# Analytic structure of the bands of a delta-comb chain

## 1. Setting and conventions

An electron of constant effective mass $m^*$ moves along $x$ in a model semiconductor superlattice. Thin barriers of height $U$ and thickness $d$ are replaced by delta functions of the same area $\Lambda=Ud>0$:

$$H=-\frac{\hbar^2}{2m^*}\frac{d^2}{dx^2}+\Lambda\sum_n\delta\!\left(x-(n+\tfrac12)a\right).$$

Units from here on: $x$ in $a$, $k$ in $1/a$, energy in $E_0=\hbar^2/(2m^*a^2)$. With $\varepsilon=E/E_0$ and $P=\Lambda/(2aE_0)$,

$$-\psi''+2P\sum_n\delta(x-n-\tfrac12)\,\psi=\varepsilon\psi .$$

Notation:

- $q=\sqrt\varepsilon$, $C=\cos(q/2)$, $S=\sin(q/2)$, $\sigma=\sin q/q$.
- A prime on $F$ means $d/d\varepsilon$; a prime on a function of $x$ means $d/dx$.
- Bloch states obey $\psi_k(x+1)=e^{ik}\psi_k(x)$. The normalised state $\varphi_k$ has unit norm over one cell.
- On the lowest band the phase is fixed by $\varphi_k(0)>0$, where $x=0$ is the middle of a well. The Wannier function is
$$w(x)=\frac1{2\pi}\int_{-\pi}^{\pi}\varphi_k(x)\,dk .$$

For real $k$, $\varphi_k^*=\varphi_{-k}$. The norm is therefore written $\int\varphi_k\varphi_{-k}\,dx$ over a cell, a form that continues analytically to complex $k$.

## 2. The result

**(a)** The dispersion is
$$\cos k=F(\varepsilon),\qquad F(\varepsilon)=\cos q+P\,\frac{\sin q}{q},$$
with $F$ entire in $\varepsilon$.

**(b)** $F'$ has one zero $\varepsilon_n$ in each gap $n=1,2,\dots$ and no others. There bands $n$ and $n+1$ join as two sheets of one function $\varepsilon(k)$, at
$$k=n\pi\pm ih_n \pmod{2\pi},\qquad \cosh h_n=|F(\varepsilon_n)| .$$

**(c)** Near such a point $k_0$, $\varepsilon-\varepsilon_n\propto(k-k_0)^{1/2}$.

**(d)** For the lowest band, $\varphi_k\propto(k-k_0)^{-1/4}$ near $k_0=\pi+ih_1$, and for $x\to\infty$
$$w(x)\simeq A\,x^{-3/4}\,\psi_{k_0}(x),\qquad \psi_{k_0}(x+1)=-e^{-h_1}\psi_{k_0}(x).$$
So $w$ decays as $x^{-3/4}e^{-h_1x}$ times an antiperiodic function. In ordinary units the decay constant is $h_1/a$.

**Numbers for the model.** Assumed parameters: $a=$ 5 nm, $m^*=$ 0.1 electron masses, $U=$ 0.3 eV, $d=$ 1 nm. They give $E_0=$ 15.2 meV and $P=$ 1.97. The lowest band starts at 44.6 meV.

| Gap $n$ | lower edge (meV) | $\varepsilon_nE_0$ (meV) | upper edge (meV) | $h_n$ | $a/h_n$ (nm) |
|---|---|---|---|---|---|
| 1 | 150 | 196 | 250 | 0.521 | 9.60 |
| 2 | 602 | 656 | 714 | 0.295 | 16.9 |
| 3 | 1350 | 1410 | 1470 | 0.203 | 24.6 |

In this model $h_n$ falls from each of these gaps to the next.

The barrier height $U$ is varied in the figure, with $a=$ 5 nm, $m^*=$ 0.1 electron masses and $d=$ 1 nm held fixed; the vertical line marks the model's $U=$ 0.3 eV. All three $h_n$ grow with $U$, so the branch points move away from the real $k$ axis, and the order $h_1>h_2>h_3$ holds over the whole range shown. For the lowest band, the rise of $h_1$ means a faster exponential decay of the Wannier function.

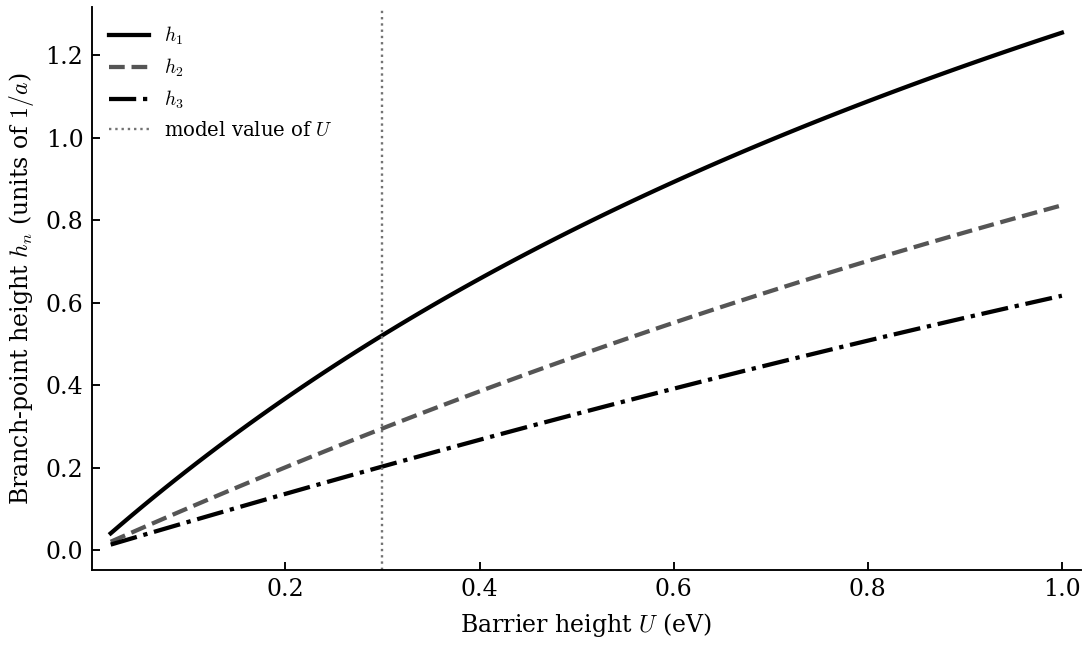

## 3. First derivation: position space

**Step 1. Transfer over one cell.** Let $c(x,\varepsilon)$ and $s(x,\varepsilon)$ solve the wave equation with $c(0)=1$, $c'(0)=0$, $s(0)=0$, $s'(0)=1$. For $|x|<\frac12$, $c=\cos qx$ and $s=\sin(qx)/q$. At $x=\frac12$ the slope jumps by $2P$ times the value. Propagation to $x=1$ gives

$$c(1)=s'(1)=F,\qquad D\equiv s(1)=\sigma+\frac{2PS^2}{q^2},\qquad c'(1)=-q\sin q+2PC^2 .$$

All of these are even in $q$, hence entire in $\varepsilon$. The transfer matrix has determinant 1 and trace $2F$. Its eigenvalues are $e^{\pm ik}$, so $\cos k=F(\varepsilon)$, which is (a). The determinant also gives
$$F^2-1=c'(1)\,D. \tag{1}$$

**Step 2. Zeros of $F'$.** Differentiation gives
$$F'=\frac{\sigma}{2}\left[-1+\frac{P}{\varepsilon}(q\cot q-1)\right].$$
Insert $q\cot q=1+2\sum_{j\ge1}\varepsilon/(\varepsilon-j^2\pi^2)$:
$$F'=\frac{\sigma}{2}\left[-1+2P\sum_{j\ge1}\frac1{\varepsilon-j^2\pi^2}\right]. \tag{2}$$

- At $\varepsilon=n^2\pi^2$ the zero of $\sigma$ cancels the pole, and $F'=(-1)^nP/(2n^2\pi^2)\ne0$. Zeros of $F'$ are thus zeros of the bracket.
- For $\mathrm{Im}\,\varepsilon\neq0$ the bracket has imaginary part $-2P\,\mathrm{Im}\,\varepsilon\sum_j|\varepsilon-j^2\pi^2|^{-2}\ne0$. All zeros are real.
- For $\varepsilon<\pi^2$ the bracket is negative: no zero.
- Between $n^2\pi^2$ and $(n+1)^2\pi^2$ the bracket falls monotonically from $+\infty$ to $-\infty$: one zero $\varepsilon_n$.

At $\varepsilon=n^2\pi^2$, $(-1)^nF=1$, and $(-1)^nF$ grows up to $\varepsilon_n$. Hence $(-1)^nF(\varepsilon_n)>1$ and $\varepsilon_n$ lies in a gap. Beyond $\varepsilon_n$, $(-1)^nF$ falls monotonically to $-1$ at $(n+1)^2\pi^2$: it leaves the gap once and then crosses band $n+1$. Each gap therefore holds one $\varepsilon_n$.

Set $(-1)^nF(\varepsilon_n)=\cosh h_n$ with $h_n>0$. Then $\cos k=(-1)^n\cosh h_n$ has the solutions $k=n\pi\pm ih_n$ modulo $2\pi$. From (2),
$$F''(\varepsilon_n)=-P\sigma\sum_{j\ge1}\frac{1}{(\varepsilon_n-j^2\pi^2)^2}\neq0, \tag{3}$$
with $\sigma$ taken at $\varepsilon_n$. Its sign is $-(-1)^n$.

**Step 3. Square root.** Take $k_0=n\pi+ih_n$, where $\sin k_0=(-1)^ni\sinh h_n$. Expand both sides of $\cos k=F$ to leading order:
$$-\sin k_0\,(k-k_0)=\tfrac12F''(\varepsilon_n)(\varepsilon-\varepsilon_n)^2 .$$
With $\eta=i(k-k_0)$, which is positive on the segment from $k_0$ down to the real axis,
$$\varepsilon-\varepsilon_n=\mp\sqrt{\frac{2\sinh h_n}{|F''(\varepsilon_n)|}\,\eta}\;. \tag{4}$$
The upper sign leads down to the top of band $n$, the lower sign up to the bottom of band $n+1$. One turn about $k_0$ exchanges them. This proves (b) and (c).

**Step 4. The sheet of the lowest band.** Continue $\varepsilon(k)$ vertically from real $k$. It can fail to be analytic where $F'=0$ or where $\varepsilon\to\infty$.

- The second case does not occur at finite $k$. Bounded $F$ keeps $\mathrm{Im}\,q$ bounded, and there $F-\cos q\to0$ as $|\mathrm{Re}\,q|\to\infty$. Then $q$ would have to stay near the discrete points $\pm k+2\pi j$ while moving continuously to infinity.
- In the first case $\cos k=\pm\cosh h_n$, so $\mathrm{Re}\,k$ is a multiple of $\pi$.
- On $\mathrm{Re}\,k=0$, $\varepsilon$ moves down from the band bottom, where $F'<0$ throughout.
- On $\mathrm{Re}\,k=\pi$, $\varepsilon$ rises from $\pi^2$ and reaches $\varepsilon_1$ at $|\mathrm{Im}\,k|=h_1$.

The lowest sheet is thus analytic off vertical cuts that start at $\pi\pm ih_1$ modulo $2\pi$.

**Step 5. Norm.** The Bloch solution with $\psi_k(0)=1$ is
$$\psi_k=c+\frac{e^{ik}-F}{D}\,s=c+\frac{i\sin k}{D}\,s .$$
Changing $k$ to $-k$ flips the second term, and $\sin^2k=1-F^2=-c'(1)D$ by (1). Therefore
$$N=\int_{-1/2}^{1/2}\psi_k\psi_{-k}\,dx=\frac{1+\sigma}{2}-\frac{c'(1)}{D}\,\frac{1-\sigma}{2q^2}.$$
Multiply by $D$, insert $D$ and $c'(1)$, and use $S^2+C^2=1$, $S^2-C^2=-\cos q$:
$$DN=\sigma+\frac{P}{q^2}(\sigma-\cos q)=-2F',\qquad N=-\frac{2F'(\varepsilon)}{D(\varepsilon)}. \tag{5}$$

By (1), $D=0$ forces $\cos k=\pm1$, so $k$ is a real multiple of $\pi$. On the lowest sheet these points are the band edges. There $q$ lies in $(0,\pi]$, so $D>0$. Hence $D\ne0$ on this sheet, and $\varphi_k=\psi_k/\sqrt N$ is analytic wherever $\varepsilon(k)$ is.

Near $k_0=\pi+ih_1$ write $h=h_1$, $F_1''=F''(\varepsilon_1)>0$, $D_1=D(\varepsilon_1)$. Equation (4) gives
$$-F'\simeq(2F_1''\sinh h\;\eta)^{1/2},\qquad N\simeq\frac{2}{D_1}(2F_1''\sinh h\;\eta)^{1/2}, \tag{6}$$
$$\varphi_k(x)\simeq\sqrt{\frac{D_1}{2}}\;\frac{\psi_{k_0}(x)}{(2F_1''\sinh h)^{1/4}}\;\eta^{-1/4},\qquad \psi_{k_0}=c+\frac{\sinh h}{D_1}\,s .$$

**Step 6. Fourier coefficients.** The Bloch condition turns the definition of $w$ into $\varphi_k(x)=\sum_nw(x+n)e^{-ikn}$. Put $t=e^{-i(k-k_0)}=e^{-\eta}$:
$$\varphi_k(x)=\sum_nw(x+n)\,e^{-ik_0n}\,t^n .$$
This Laurent series converges for $e^{-2h}<|t|<1$. On $|t|=1$ its sum has one singularity, at $t=1$, of the form $(1-t)^{-1/4}$. Darboux's theorem equates the leading large-$n$ coefficients with those of the singular term:
$$[t^n](1-t)^{-1/4}=\frac{\Gamma(n+\frac14)}{\Gamma(\frac14)\,n!}\simeq\frac{n^{-3/4}}{\Gamma(\frac14)} .$$
Since $e^{ik_0n}\psi_{k_0}(x)=\psi_{k_0}(x+n)$,
$$w(x)\simeq A\,x^{-3/4}\psi_{k_0}(x),\qquad A=\frac{1}{\Gamma(\frac14)}\sqrt{\frac{D_1}{2}}\,(2F_1''\sinh h)^{-1/4}. \tag{7}$$
The next power, $\eta^{1/4}$, contributes a relative correction of order $x^{-1/2}$. Because $\varphi_k(-x)=\varphi_{-k}(x)$, $w$ is even, and the same law holds on the left with $|x|$.

For the model, (7) gives $A=$ 0.195. Numerical integration over the real band at $x=4,9,16,25$, extrapolated in powers of $x^{-1/2}$, gives 0.196.

## 4. Second derivation: the $k\cdot p$ operator in momentum space

**Step 1. Secular equation.** Write $\varphi_k=e^{ikx}u_k$. The periodic part is an eigenfunction of
$$H(k)=H(0)+2kp+k^2,\qquad p=-i\,d/dx,$$
a polynomial in $k$, hence defined for complex $k$. Expand $u_k=\sum_ju_je^{2\pi ijx}$. The comb couples plane waves by $2P(-1)^{j-j'}$, a matrix of rank one:
$$\left[(k+2\pi j)^2-\varepsilon\right]u_j+2P(-1)^j\sum_{j'}(-1)^{j'}u_{j'}=0 .$$
So, for $k$ not a multiple of $\pi$,
$$u_j=\frac{(-1)^jB}{\varepsilon-(k+2\pi j)^2},\qquad 1+2P\,\Sigma=0,\qquad \Sigma(k,\varepsilon)=\sum_j\frac1{(k+2\pi j)^2-\varepsilon}. \tag{8}$$
The matrix is symmetric for every complex $k$, so the continued norm is $\sum_ju_j^2=B^2\,\partial_\varepsilon\Sigma$.

Partial fractions and $\sum_j(z+2\pi j)^{-1}=\frac12\cot(z/2)$, summed symmetrically, give
$$\Sigma=\frac{\sigma}{2(\cos q-\cos k)},\qquad 1+2P\,\Sigma=\frac{F(\varepsilon)-\cos k}{\cos q-\cos k}. \tag{9}$$
The spectrum is $\cos k=F(\varepsilon)$; multiples of $\pi$ follow by continuity. On it $\cos q-\cos k=-P\sigma$, and
$$\partial_\varepsilon\Sigma=-\frac{F'}{2P^2\sigma}. \tag{10}$$

**Step 2. Where levels collide.** Two eigenvalues of $H(k)$ meet where $F'=0$. For real $k$, $H(k)$ is Hermitian and $\partial_\varepsilon\Sigma$ is a sum of positive squares. By (10), $F'\neq0$ wherever $|F|\le1$ and $\sin q\ne0$. At $q=n\pi$, $F'=(-1)^nP/(2n^2\pi^2)\ne0$ directly. So $F$ is strictly monotone across each band and has one zero $e_j$ in it. These zeros are the eigenvalues of $H(\pi/2)$, all real.

$F$ grows no faster than a constant times $e^{|q|}$, so its order in $\varepsilon$ is at most $\frac12$, and $F(0)=1+P\neq0$. Hadamard's theorem gives
$$F(\varepsilon)=(1+P)\prod_j\left(1-\frac{\varepsilon}{e_j}\right),\qquad \frac{F'}{F}=\sum_j\frac1{\varepsilon-e_j}.$$
The sum has non-zero imaginary part off the real axis, is negative below $e_1$, and falls monotonically from $+\infty$ to $-\infty$ between neighbouring $e_j$. So $F'$ has one zero $\varepsilon_n$ between $e_n$ and $e_{n+1}$, and no others. There $|F|>1$, since $F'\ne0$ where $|F|\le1$. The sign of $F$ after $n$ simple zeros is $(-1)^n$. Thus $\cos k=(-1)^n\cosh h_n$, which is (b). Differentiating the sum gives $F''/F<0$ at $\varepsilon_n$.

**Step 3. Square root from the velocity.** Differentiating $1+2P\,\Sigma=0$ along the band gives
$$\frac{d\varepsilon}{dk}=-\frac{\partial_k\Sigma}{\partial_\varepsilon\Sigma}=\frac{\sum_j2(k+2\pi j)u_j^2}{\sum_ju_j^2},$$
the $k\cdot p$ velocity formula with the continued norm. At $k_0$ the norm vanishes, and near it $\partial_\varepsilon\Sigma\simeq\partial_\varepsilon^2\Sigma\,(\varepsilon-\varepsilon_n)$. Integration gives
$$\tfrac12\,\partial_\varepsilon^2\Sigma\,(\varepsilon-\varepsilon_n)^2=-\partial_k\Sigma\,(k-k_0).$$
By (9), $\partial_k\Sigma:\partial_\varepsilon^2\Sigma=\sin k_0:F''(\varepsilon_n)$ at this point. Both are non-zero, so $\varepsilon-\varepsilon_n\propto(k-k_0)^{1/2}$. The norm at fixed $B$ is proportional to $\varepsilon-\varepsilon_n$. The normalised $u_j$ therefore grow as $(k-k_0)^{-1/4}$.

**Step 4. Wannier function as one Fourier integral.** Normalisation requires $B^2=1/\partial_\varepsilon\Sigma$. With $1+F=2\cos^2(k/2)=2C(C+PS/q)$ and $\sigma=2SC/q$, (10) yields
$$B(k)=2P\cos\frac k2\left[\frac{S/q}{(C+PS/q)(-F')}\right]^{1/2}. \tag{11}$$
On the lowest band the bracket is positive and periodic in $k$, so $B(k+2\pi)=-B(k)$. This sign absorbs $(-1)^j$ in (8). With $K=k+2\pi j$ running over the whole real line,
$$w(x)=\frac1{2\pi}\int_{-\infty}^{\infty}\hat w(K)\,e^{iKx}dK,\qquad \hat w(K)=\frac{B(K)}{\varepsilon(K)-K^2}. \tag{12}$$
The sum $\varphi_k(0)=\sum_ju_j=B\cos(k/2)/(2PC)$ is positive inside the band, and its limit at $k=\pi$ is positive too. This is the phase chosen in section 1.

**Step 5. Singularities of $\hat w$.** $H(k)$ is an analytic family with compact resolvent, because $p$ is bounded relative to $H(0)$ with bound zero. By section 3, Step 4, its eigenvalues stay finite at finite $k$; by Kato's theory they are then singular at collisions at most. Collisions need $\cos k$ real with modulus above 1. Along $\mathrm{Re}\,K=0$ modulo $2\pi$ the lowest level moves down and meets none. Along $\mathrm{Re}\,K=\pi$ modulo $2\pi$ it meets the second level at height $h=h_1$. The upper half-plane thus has cuts rising from
$$K_j=(2j+1)\pi+ih,\qquad j=0,\pm1,\pm2,\dots$$
There are no poles. $\varepsilon(K)=K^2$ implies $\cos K=F(K^2)$, hence $\sin K=0$ and $K$ is real. A zero of $S/q$ or of $C+PS/q$ gives $F=\pm1$ at a band edge outside the lowest band. On the real axis, $\varepsilon=K^2$ occurs at $K=\pm\pi$, where the zero of $B$ cancels it.

**Step 6. Cut integrals.** Raise the contour in (12) slightly above height $h$. The horizontal part is smaller than $e^{-hx}$ by an exponential factor, and $\hat w\sim K^{-2}$ makes it converge. What remains are hooks around the cuts. Near $K_j$, with $\eta=i(K-K_j)$, Step 3 gives $-F'\simeq(2F_1''\sinh h\,\eta)^{1/2}$. Also $\cos(K_j/2)=-(-1)^ji\sinh(h/2)$. Hence $\hat w\simeq b_j\eta^{-1/4}$ with
$$b_j=\frac{-2iP(-1)^j\sinh(h/2)}{\varepsilon_1-K_j^2}\left[\frac{S/q}{C+PS/q}\right]^{1/2}_{\varepsilon_1}(2F_1''\sinh h)^{-1/4}.$$
On the cut $K=K_j+iy$. The value of $\eta^{-1/4}$ is $e^{i\pi/4}y^{-1/4}$ on the left side, traversed downwards, and $e^{-i\pi/4}y^{-1/4}$ on the right side, traversed upwards. Each hook gives
$$\frac{b_je^{iK_jx}}{2\pi}\,2\sin\frac\pi4\int_0^\infty y^{-1/4}e^{-xy}dy=b_je^{iK_jx}\,\frac{\sin(\pi/4)\,\Gamma(\frac34)}{\pi}\,x^{-3/4}=\frac{b_je^{iK_jx}}{\Gamma(\frac14)}\,x^{-3/4},$$
by the reflection formula. Summing over the cuts,
$$w(x)\simeq\frac{x^{-3/4}e^{-hx}}{\Gamma(\frac14)}\sum_jb_j\,e^{i(2j+1)\pi x}. \tag{13}$$
The sum changes sign under $x\to x+1$, which is (d).

**Amplitude.** The coefficients $b_j$ are proportional to the plane-wave amplitudes (8) at $k_0$. So $e^{-hx}$ times the sum in (13) solves the wave equation at $\varepsilon_1$ with multiplier $-e^{-h}$, and is a multiple of $\psi_{k_0}$. At $x=0$,
$$\sum_j\frac{(-1)^j}{\varepsilon-(k+2\pi j)^2}=\frac{\cos(k/2)}{2PC}$$
together with $C(C+PS/q)=-\sinh^2(h/2)$ at $\varepsilon_1$ gives the value $\left[(S/q)(C+PS/q)\right]^{1/2}(2F_1''\sinh h)^{-1/4}$. Since $D=2(S/q)(C+PS/q)$, equations (13) and (7) coincide, amplitude included.

## 5. What each route assumes

**Common premises.** One electron in one dimension, constant mass, a strictly periodic and infinite comb, and $P>0$. Statements (a) to (c) cover all bands and gaps. Statement (d) covers the lowest band with $\varphi_k(0)>0$.

**First route.**

- The wave equation is a second-order differential equation, so one cell is described by a $2\times2$ matrix with determinant 1.
- The cell is symmetric about $x=0$. This gives $c(1)=s'(1)$ and the short form of $\psi_k$.
- The count of branch points uses the explicit trigonometric form of $F$ and the partial fractions of the cotangent.
- The decay law uses Darboux's theorem, with a single singularity on the circle $|t|=1$.

**Second route.**

- The barriers are delta functions, so the coupling of plane waves has rank one and the secular equation is a scalar sum.
- $H(k)$ is Hermitian for real $k$ and is an analytic family with compact resolvent for complex $k$. That its eigenvalues stay finite at finite $k$ follows from the explicit trigonometric form of $F$.
- The count of branch points uses real eigenvalues at $k=\pi/2$ and Hadamard's theorem for order below 1.
- The symmetric cell makes the plane-wave matrix symmetric, so that $\sum_ju_j^2$ is the continued norm.
- The decay law uses the $K^{-2}$ fall-off of $\hat w$ and the deformation of a contour around the cuts.